**Student:** For an E1 line with lower level $i$, upper level $k$, weights $g=2J+1$ and spacing $\omega$, you wrote in atomic units

$$g_if_{ik}=\tfrac23\omega S,\qquad g_kA_{ki}=\tfrac43\alpha^3\omega^3S,\qquad S=|\langle i\|D\|k\rangle|^2,$$

with $D$ the dipole operator. But the photon has a wavenumber $q=\alpha\omega$. Where did its spatial phase go?

**Lecturer:** We assumed a field uniform across the atom. Let us drop that for the Mg⁺ 3s–3p doublet. Take one nonrelativistic electron in a fixed, local, central potential. Its spin couples to neither orbit nor field, so both lines share $\omega$. Light travelling along $x$ and polarised along $z$ reaches the $p_z$ orbital, with amplitude

$$M=\langle p_z|e^{iqx}(-i\partial_z)|s\rangle .$$

Define $f$ by equating the absorption cross-section, integrated over angular frequency, to $2\pi^2\alpha f$. The golden rule, summed over sublevels and emitted photon modes, gives

$$g_if_{ik}=\frac{2g_k|M|^2}{3\omega},\qquad A_{ki}=\tfrac43\alpha^3\omega|M|^2 .$$

**Student:** I see no $S$ there.

**Lecturer:** With real, normalised radial functions, define

$$d_n=\int_0^\infty R_pR_s\,r^{n+2}dr,\qquad I_n=\int_0^\infty R_p\frac{dR_s}{dr}\,r^{n+2}dr,$$

so that $S=g_kd_1^2/3$. Take the commutator $[H,G]=-\tfrac12(\nabla^2G)-\nabla G\cdot\nabla$ between the two orbitals, for $G=r\cos\theta$ and $G=r^3\cos\theta$:

$$I_0=-\omega d_1,\qquad 3I_2=-\omega d_3-5d_1 .$$

The assumption enters now. Setting $e^{iqx}=1$ gives $M=-iI_0/\sqrt3$, hence $|M|^2=\omega^2S/g_k$, and both relations follow.

**Student:** Then I expect an error of first order in $q$.

**Lecturer:** That term is odd in $x$ and integrates to zero. Keeping the whole exponential, the angular integral yields a spherical Bessel function:

$$M=-\frac{i}{\sqrt3}\int_0^\infty R_p\frac{dR_s}{dr}\,\frac{3j_1(qr)}{qr}\,r^2dr,\qquad \frac{3j_1(u)}{u}=1-\frac{u^2}{10}+\dots$$

For $d_1\ne0$, both $f$ and $A$ therefore acquire a factor $1+\delta$, where to order $q^2$

$$\delta=-\frac{q^2I_2}{5I_0}=-\frac{\alpha^2\omega}{3}-\frac{\alpha^2\omega^2}{15}\,\frac{d_3}{d_1}.$$

**Student:** You cannot evaluate that without wavefunctions.

**Lecturer:** The first term needs none. At 280 nm, $\omega$ is 0.163 hartree and that term is −2.89 × 10⁻⁶. For the second, assume the model potential $V=-2/r+b/r^2$, whose lowest s and p states stand for 3s and 3p. Its radial equation gives

$$R_l\propto r^{\nu_l-1}e^{-2r/\nu_l},\qquad E_l=-\frac{2}{\nu_l^2},\qquad \nu_l=\tfrac12+\sqrt{(l+\tfrac12)^2+2b}.$$

Matching $E_p-E_s=\omega$ fixes $b$ = 1.17, so $\nu_s$ = 2.11 and $\nu_p$ = 2.64. With $\sigma=\nu_s+\nu_p$ and $\beta=2/\nu_s+2/\nu_p$, the integrals are gamma functions, and

$$\frac{d_3}{d_1}=\frac{(\sigma+2)(\sigma+3)}{\beta^2}.$$

This equals 18.0 bohr². The second term is then −1.70 × 10⁻⁶, and the model gives $\delta$ = −4.58 × 10⁻⁶ for both lines.

**Student:** That could be an accident of your potential.

**Lecturer:** It is the model's value, so try another: an isotropic oscillator of frequency $\omega$. There $R_pR_s\propto re^{-\omega r^2}$, giving $d_3/d_1=5/(2\omega)$ and $\delta=-\alpha^2\omega/2$, or −4.33 × 10⁻⁶. In both models the uniform field overestimates $f$ and $A$ by less than one part in $10^5$.

The wavelength $\lambda$ is varied in the plot, which shows $-\delta$ for both models and for the first term alone, with $b$ refitted to each spacing $\omega$ and the $-2/r$ attraction held fixed. The oscillator result and the first term fall exactly as $1/\lambda$, and the model potential stays close to the oscillator throughout. At the Mg⁺ doublet, marked at 280 nm, the first term, which needs no wavefunctions, supplies 63% of the correction in the model potential.

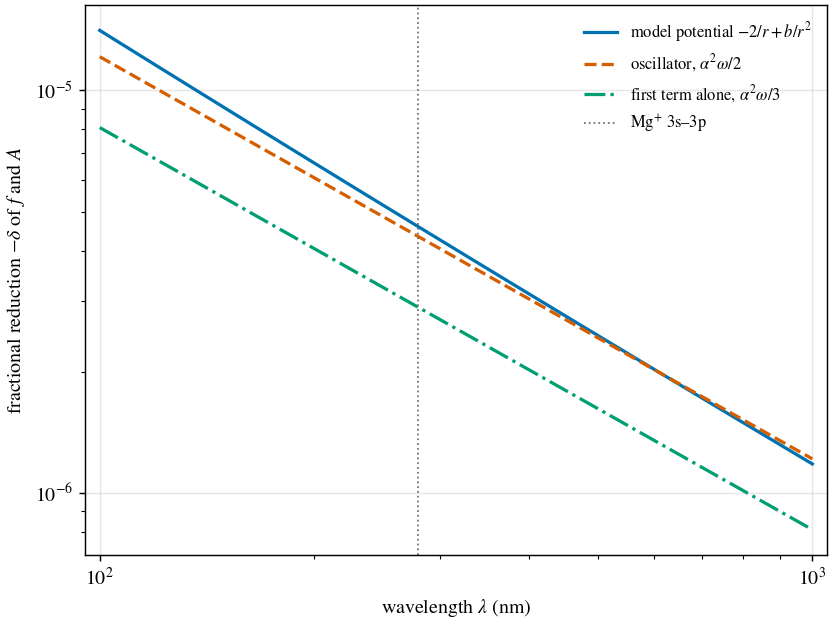

**Student:** So converting $f$ into $A$ carries that error too?

**Lecturer:** No. $|M|^2$ cancels in their ratio, so under our premises

$$g_kA_{ki}=2\alpha^3\omega^2g_if_{ik}$$

holds to all orders in $q$. With the vacuum wavelength $\lambda$ in ångströms and $A$ in s⁻¹, it reads $g_kA_{ki}$ = 6.670 × 10¹⁵ $g_if_{ik}/\lambda^2$. The factor $1+\delta$ appears when you convert either quantity into $S$, or back.